\section*{Question}

Silicon-rich particles coarsen in a memory oxide. In the model, $M$ separate particles with sharp surfaces lie inside a region of volume $V$, and the oxide matrix fills the rest of space. The indicator $\theta(\mathbf x)$ equals 1 inside a particle and 0 outside. The particles have total volume $\phi V$ and total surface area $S=S_V V$, so $\phi$ is the volume fraction and $S_V$ the specific surface.

Let $\mathbf n$ be a unit vector, and let $\langle\cdot\rangle$ denote the average over all its directions with equal weight per solid angle. The two-point correlation function is
\begin{equation}
S_2(r)=\Big\langle \frac1V\int \theta(\mathbf x)\,\theta(\mathbf x+r\mathbf n)\,d^3x\Big\rangle .
\label{eq:s2}
\end{equation}
The scattered intensity per unit volume, for a scattering-length-density contrast $\Delta\rho$ between particle and matrix, is
\begin{equation}
I(q)=\frac{(\Delta\rho)^2}{V}\big\langle |F(q\mathbf n)|^2\big\rangle ,\qquad
F(q\mathbf n)=\int\theta(\mathbf x)\,e^{-iq\mathbf n\cdot\mathbf x}\,d^3x .
\label{eq:i}
\end{equation}
In an isotropic arrangement every direction gives the same value, and the average can be dropped. Let $P_L$ be the number of interfaces that a random test line meets per unit length inside the region, and $\bar\ell$ the mean chord, which is the total length of line inside particles divided by the number of chords.

\begin{enumerate}
\item[(a)] Show by counting on test lines that
\begin{equation}
P_L=\frac{S_V}{2},\quad S_2(0)=\phi,\quad S_2'(0^+)=-\frac{S_V}{4},\quad \bar\ell=\frac{4\phi}{S_V},
\label{eq:result}
\end{equation}
and find how $I(q)$ behaves at large $q$.
\item[(b)] Obtain the same results by starting from the scattering amplitude.
\item[(c)] State what each route assumes.
\item[(d)] Apply the results to two readings taken during coarsening.
\end{enumerate}

\section*{Solution (a): counting on test lines}

\paragraph{Step 1: interfaces per unit length.}
Fix $\mathbf n$ and draw all lines parallel to it. Label each line by the point where it pierces a plane perpendicular to $\mathbf n$, with area element $dA$. The line length inside the region, integrated over $dA$, is $V$. A surface element $dS$ with outward normal $\mathbf N$ has projected area $|\mathbf n\cdot\mathbf N|\,dS$ on the plane, so it is met by lines covering that area. The number of crossings per unit length is therefore $V^{-1}\oint|\mathbf n\cdot\mathbf N|\,dS$. With $\vartheta$ the angle between $\mathbf n$ and $\mathbf N$, the average over directions is
\begin{equation}
\langle|\mathbf n\cdot\mathbf N|\rangle=\frac{1}{4\pi}\,2\pi\int_0^{\pi}|\cos\vartheta|\sin\vartheta\,d\vartheta=\int_0^{\pi/2}\cos\vartheta\sin\vartheta\,d\vartheta=\frac12 .
\end{equation}
Each surface element carries the same factor, hence $P_L=\frac12\,S/V=S_V/2$.

\paragraph{Step 2: value and slope at the origin.}
Because $\theta^2=\theta$, setting $r=0$ in \eqref{eq:s2} gives $S_2(0)=\phi$. Subtracting \eqref{eq:s2} from this value leaves
\begin{equation}
\phi-S_2(r)=\Big\langle\frac1V\int\theta(\mathbf x)\,[1-\theta(\mathbf x+r\mathbf n)]\,d^3x\Big\rangle ,
\label{eq:deficit}
\end{equation}
the volume fraction of points that lie in a particle while the point a distance $r$ ahead lies in the matrix.

Follow one line in the direction $\mathbf n$. Its crossings alternate between entries and exits, and it begins and ends in the matrix, so half of its crossings are exits. A point counted in \eqref{eq:deficit} has at least one exit within the distance $r$ ahead of it. The counted length on the line is thus at most $r$ times the number of exits, $m$.

Now let $m_r$ be the number of exits for which both the chord before the exit and the gap after it are longer than $r$. For such an exit, the whole stretch of length $r$ before it is counted. These stretches lie in different chords and do not overlap, so the counted length is at least $r\,m_r$. Integration over the lines and directions gives
\begin{equation}
\frac{r}{V}\Big\langle\int m_r\,dA\Big\rangle\le \phi-S_2(r)\le\frac{r}{V}\Big\langle\int m\,dA\Big\rangle=\frac{r\,P_L}{2}.
\label{eq:squeeze}
\end{equation}
Every chord and gap has positive length, so $m_r\to m$ on each line with finitely many crossings as $r\to0$. Since $m_r\le m$ and $m$ has a finite integral, dominated convergence makes the left bound, divided by $r$, tend to $P_L/2$ as well. The squeeze yields
\begin{equation}
S_2'(0^+)=-\frac{P_L}{2}=-\frac{S_V}{4}.
\end{equation}

\paragraph{Step 3: mean chord.}
Per unit length of test line, a length $\phi$ lies inside particles. Each chord has one entry and one exit, so there are $P_L/2$ chords per unit length. Their mean length is
\begin{equation}
\bar\ell=\frac{\phi}{P_L/2}=\frac{4\phi}{S_V}.
\end{equation}

\paragraph{Step 4: intensity at large $q$.}
Write $|F|^2$ as a double integral over $\mathbf x$ and $\mathbf x'=\mathbf x+\mathbf r$. The directional average of $e^{-iq\mathbf n\cdot\mathbf r}$ is $\sin(qr)/(qr)$, so
\begin{equation}
I(q)=4\pi(\Delta\rho)^2\int_0^\infty S_2(r)\,\frac{\sin qr}{qr}\,r^2\,dr=\frac{4\pi(\Delta\rho)^2}{q}\int_0^\infty f(r)\sin(qr)\,dr,
\label{eq:debye}
\end{equation}
with $f(r)=r\,S_2(r)$. This step takes $S_2$, $\phi$ and $S_V$ as averages over an ensemble of arrangements in the same region. The added premise is that the averaged $S_2$ has three continuous derivatives for $r\ge0$, one-sided at the origin. It vanishes once $r$ exceeds the diameter of the region, so $f$ and its derivatives vanish there too. Three integrations by parts, with $f(0)=0$, give
\begin{equation}
\int_0^\infty f\sin(qr)\,dr=-\frac{f''(0)}{q^3}-\frac{1}{q^3}\int_0^\infty f'''(r)\cos(qr)\,dr .
\end{equation}
The last integral tends to zero by the Riemann--Lebesgue lemma. From $f''=2S_2'+rS_2''$ follows $f''(0)=2S_2'(0^+)=-S_V/2$. Therefore
\begin{equation}
q^4I(q)\to 2\pi(\Delta\rho)^2S_V\qquad(q\to\infty).
\label{eq:porod}
\end{equation}

\section*{Solution (b): from the scattering amplitude}

This route takes one fixed arrangement of particles. Each has a smooth closed surface with positive Gaussian curvature $K$, and is therefore convex. The further premise is that, for almost every $\mathbf n$, no two tangent planes perpendicular to $\mathbf n$ coincide.

\paragraph{Step 1: amplitude as a surface integral.}
The divergence of $\mathbf n\,e^{-iq\mathbf n\cdot\mathbf x}$ is $-iq\,e^{-iq\mathbf n\cdot\mathbf x}$. The divergence theorem turns \eqref{eq:i} into
\begin{equation}
F(q\mathbf n)=\frac{i}{q}\oint(\mathbf n\cdot\mathbf N)\,e^{-iq\mathbf n\cdot\mathbf x}\,dS .
\end{equation}
At large $q$ the integral is governed by the points where the phase is stationary. There the tangent plane is perpendicular to $\mathbf n$, so $\mathbf N=\pm\mathbf n$. Each particle has two such points, one for each sign. Near point $j$, at height $h_j=\mathbf n\cdot\mathbf x_j$, the phase varies quadratically with the two principal curvatures, whose product is $K_j$. The two Fresnel integrals together have modulus $2\pi/(q\sqrt{K_j})$. Hence
\begin{equation}
q^2F(q\mathbf n)=2\pi\sum_{j}\frac{c_j}{\sqrt{K_j}}\,e^{-iqh_j}+o(1),\qquad |c_j|=1,
\end{equation}
where $c_j$ does not depend on $q$.

\paragraph{Step 2: running mean of the intensity.}
The squared modulus contains diagonal terms $4\pi^2/K_j$ and cross terms that oscillate as $e^{-iq(h_j-h_k)}$. Take the running mean over $0<q<Q$ and let $Q\to\infty$. For almost every $\mathbf n$ the heights differ, so the cross terms average to zero. Since $q^4|F|^2$ is bounded, the limit may be taken before the average over directions:
\begin{equation}
\lim_{Q\to\infty}\frac1Q\int_0^Q q^4\langle|F|^2\rangle\,dq=\frac{4\pi^2}{4\pi}\int\sum_j\frac{1}{K_j(\mathbf n)}\,d\Omega .
\end{equation}
The map from surface points to their normals has $d\Omega=K\,dS$. Every surface point is stationary for two directions, $\mathbf n=\mathbf N$ and $\mathbf n=-\mathbf N$. The integral on the right is thus twice the total surface area $S$, and with $g(q)=q^4I(q)$
\begin{equation}
\lim_{Q\to\infty}\frac1Q\int_0^Q g(q)\,dq=2\pi(\Delta\rho)^2S_V .
\label{eq:mean}
\end{equation}

\paragraph{Step 3: back to the correlation function.}
The inverse Fourier transform of the intensity is
\begin{equation}
S_2(r)=\frac{1}{2\pi^2(\Delta\rho)^2}\int_0^\infty I(q)\,q^2\,\frac{\sin qr}{qr}\,dq ,
\end{equation}
which converges because $g$ is bounded. At $r=0$ it gives the total $S_2(0)=\phi$, as \eqref{eq:s2} requires. Subtract and substitute $u=qr$:
\begin{equation}
\frac{\phi-S_2(r)}{r}=\frac{1}{2\pi^2(\Delta\rho)^2}\int_0^\infty g(u/r)\,k(u)\,du,\qquad k(u)=\frac{1}{u^2}\Big(1-\frac{\sin u}{u}\Big).
\end{equation}
As $r\to0$, the mean of $g(u/r)$ over any fixed interval of $u$ tends to the constant in \eqref{eq:mean}. Step functions approximate the integrable function $k$ in the mean, and $g$ is bounded, so $g(u/r)$ may be replaced by that constant in the limit. The remaining integral follows from $1-\sin u/u=\int_0^1(1-\cos us)\,ds$:
\begin{equation}
\int_0^\infty k(u)\,du=\int_0^1ds\int_0^\infty\frac{1-\cos us}{u^2}\,du=\int_0^1\frac{\pi s}{2}\,ds=\frac{\pi}{4}.
\end{equation}
Collecting the factors,
\begin{equation}
-S_2'(0^+)=\frac{1}{2\pi^2(\Delta\rho)^2}\;2\pi(\Delta\rho)^2S_V\;\frac{\pi}{4}=\frac{S_V}{4}.
\end{equation}

\paragraph{Step 4: interfaces and chords.}
On a single line, $\theta$ is a step function. Once $r$ is smaller than its shortest chord or gap, the length on which $\theta$ is 1 while its value a distance $r$ ahead is 0 equals $r$ times the number of exits. Divided by $r$, this length never exceeds the number of exits, which is at most $M$ for convex particles. Bounded convergence then identifies $-S_2'(0^+)$ with the number of exits per unit length, $P_L/2$. The slope already found gives $P_L=S_V/2$. There is one chord per exit, so $\bar\ell=\phi/(S_V/4)=4\phi/S_V$.

\paragraph{Check on one sphere.}
For a single sphere of radius $R$, $S_V=3\phi/R$, and the overlap of the sphere with its shifted copy gives
\begin{equation}
S_2(r)=\phi\Big(1-\frac{3r}{4R}+\frac12\Big(\frac{r}{2R}\Big)^3\Big),\qquad 0\le r\le2R .
\end{equation}
The slope at the origin is $-3\phi/(4R)=-S_V/4$. The amplitude satisfies
\begin{equation}
q^4|F|^2=(4\pi)^2\Big(\frac{\sin qR}{q}-R\cos qR\Big)^2 .
\end{equation}
At large $q$ this oscillates between values near 0 and near $(4\pi R)^2$, so \eqref{eq:porod} fails as a pointwise limit. Its running mean tends to $8\pi^2R^2=2\pi(4\pi R^2)$, in agreement with \eqref{eq:mean}. The smoothness premise of part (a), Step 4, is violated here: $S_2''$ jumps from $3\phi/(4R^2)$ to 0 at $r=2R$.

The check on one sphere is plotted as $S_2(r)/\phi$ against $r/R$, together with the tangent at the origin, whose slope is set by $S_V$; in these scaled variables the curves hold for every $R$ and $\phi$. The tangent reaches zero at the mean chord $\bar\ell=4\phi/S_V=4R/3$, whereas the correlation function bends away above it and vanishes only at $r=2R$.

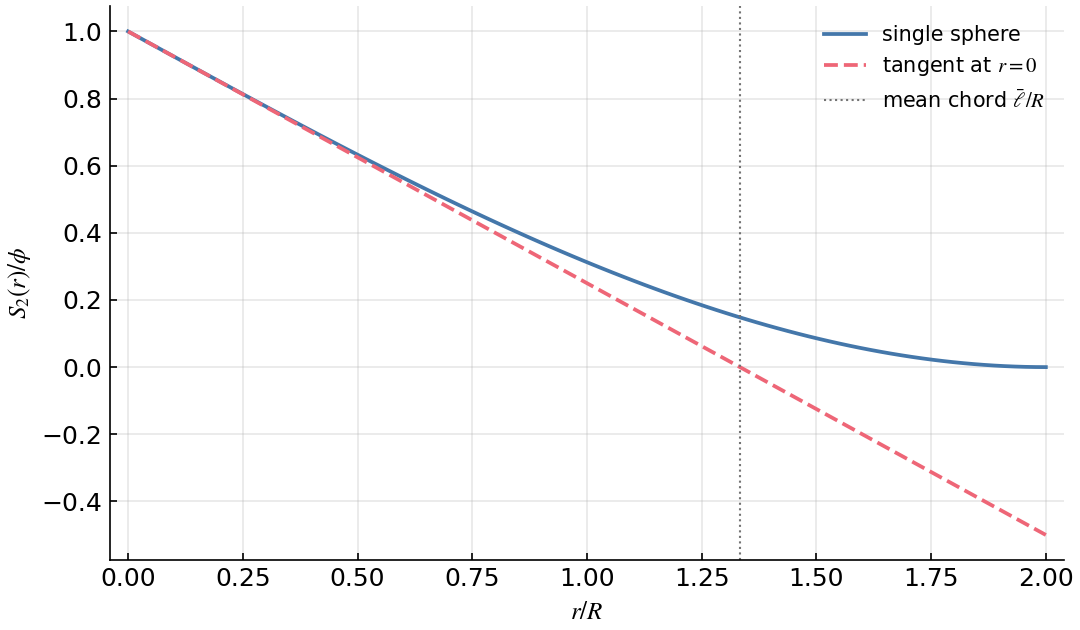

\section*{Solution (c): what each route assumes}

\begin{itemize}
\item Both routes assume sharp interfaces, a finite surface area and a uniform density in each phase. Both use an average over directions, which isotropy makes equal to the value in any one direction.
\item Route (a), Steps 1 to 3, needs piecewise smooth surfaces on which almost every line has finitely many crossings. It places no condition on curvature, so particles may have facets or concave parts.
\item Route (a), Step 4, needs in addition an ensemble-averaged $S_2$ with three continuous derivatives for $r\ge0$. It then gives the pointwise limit \eqref{eq:porod}.
\item Route (b) needs smooth convex particles of positive Gaussian curvature and tangent planes that do not coincide for almost every direction. It needs no smoothness of $S_2$ away from the origin, and it gives the limit \eqref{eq:mean} of the running mean.
\end{itemize}

The routes are independent in their starting points: (a) obtains the factor $1/2$ from the projected area of a surface element and derives the scattering law last, whereas (b) obtains the scattering law from curvature and derives the slope from it.

\section*{Solution (d): two readings during coarsening}

The model layer has $\phi=$ 0.12 in both states. The initial slopes of $S_2$ are read as $-$0.06 nm$^{-1}$ in the earlier state and $-$0.04 nm$^{-1}$ in the later one. The contrast is assumed to be $\Delta\rho=$ 0.00015 nm$^{-2}$. The last row evaluates $2\pi(\Delta\rho)^2S_V/q^4$ at $q=$ 5 nm$^{-1}$.

\begin{center}
\begin{tabular}{lcc}
Quantity & Earlier & Later\\ \hline
$S_V=-4S_2'(0^+)$ (nm$^{-1}$) & 0.240 & 0.160\\
$P_L$ (nm$^{-1}$) & 0.120 & 0.0800\\
$\bar\ell=4\phi/S_V$ (nm) & 2.00 & 3.00\\
Scattering term (m$^{-1}$) & 0.0543 & 0.0362
\end{tabular}
\end{center}

At fixed $\phi$ the mean chord varies as $1/S_V$, so it grows by the factor 1.50 between the readings. If coarsening is self-similar, $S_2(r,t)=G(r/L(t))$ with a length scale $L(t)$, then $S_V=-4G'(0^+)/L$, and $L$ grows by the same factor.

With an assumed isotropic interface energy $\sigma=$ 0.5 J\,m$^{-2}$, constant in time, the interface energy per unit volume is $\sigma S_V$. The model layer therefore loses
\begin{equation}
\sigma\,(S_{V,\mathrm{earlier}}-S_{V,\mathrm{later}})=4\sigma\,\big(|S_2'(0^+)|_{\mathrm{earlier}}-|S_2'(0^+)|_{\mathrm{later}}\big),
\end{equation}
which equals 40.0 J\,cm$^{-3}$.